# Counting electrons from a convergence map

A uniform electron gas can be modelled as $N$ electrons in a periodic cube with a neutralising background. Its orbitals are expanded in $M$ plane waves, all those with wave number up to $k_c$. The map below shows how large $M$ must be before two leading-order corrections to the basis-set error, in coupled-cluster doubles (CCD), fall to a chosen threshold of 0.1. The number of electrons is the same everywhere on the map but isn't written on it. The green line gives it away.

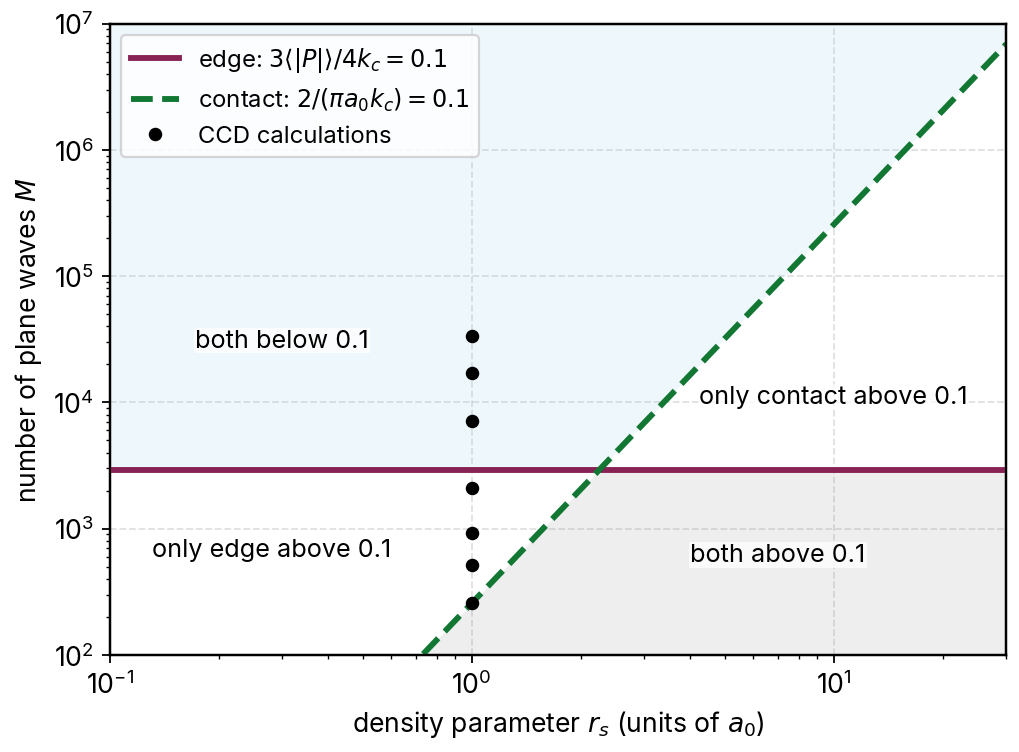

## One reading gives $N$

The "contact" correction concerns two electrons at the same point. It equals 0.1 when $a_0k_c=20/\pi\approx6.37$, with $a_0$ the Bohr radius, whatever the density. The number of plane waves needed to reach that $k_c$ grows with the box volume, $\Omega=N\,\tfrac{4\pi}{3}r_s^3$. Counting the waves inside the cutoff sphere gives

$$M=\frac{\Omega k_c^3}{6\pi^2}=\frac{2N}{9\pi}(r_sk_c)^3\approx18.25\,N\left(\frac{r_s}{a_0}\right)^3 .$$

Follow the vertical grid line at $r_s=10\,a_0$ up to the green dashes. They cross it about 0.4 of a decade above $10^5$, so $M\approx2.5\times10^5$. A reading error of 0.05 decade is about 12%, hence

$$N\approx\frac{2.5\times10^5}{1.825\times10^4}\approx13.7\pm1.6 .$$

The calculation uses closed momentum shells, with two spins per wave vector. The zero wave vector holds 2 electrons, its six nearest neighbours bring the total to 14, and the next shell to 38. Only one of these lies within the error, so a reading good to 12% fixes the number exactly: $N=14$.

## The red line as a test

The "edge" correction depends on $\langle|P|\rangle$, the mean total wave number of an electron pair. Both $P$ and $k_c$ can be measured in units of $2\pi/L$, where $L$ is the box length. Density then drops out, which is why the red line is flat. Its height gives

$$\langle|P|\rangle=\frac{0.4}{3}\left(\frac{3M}{4\pi}\right)^{1/3}.$$

Fourteen electrons predict this value independently. Seven occupied wave vectors form 49 ordered pairs: 12 have $|P|=1$, 6 have $|P|=2$, 24 have $|P|=\sqrt2$, and the rest have zero. The mean is $57.9/49=1.18$.

Now read $M$ on the red line and insert it. The cube root turns a 10% reading error into about 3%, so your result should fall between roughly 1.14 and 1.22. If it does, two lines drawn for different physical reasons agree on the same seven occupied orbitals.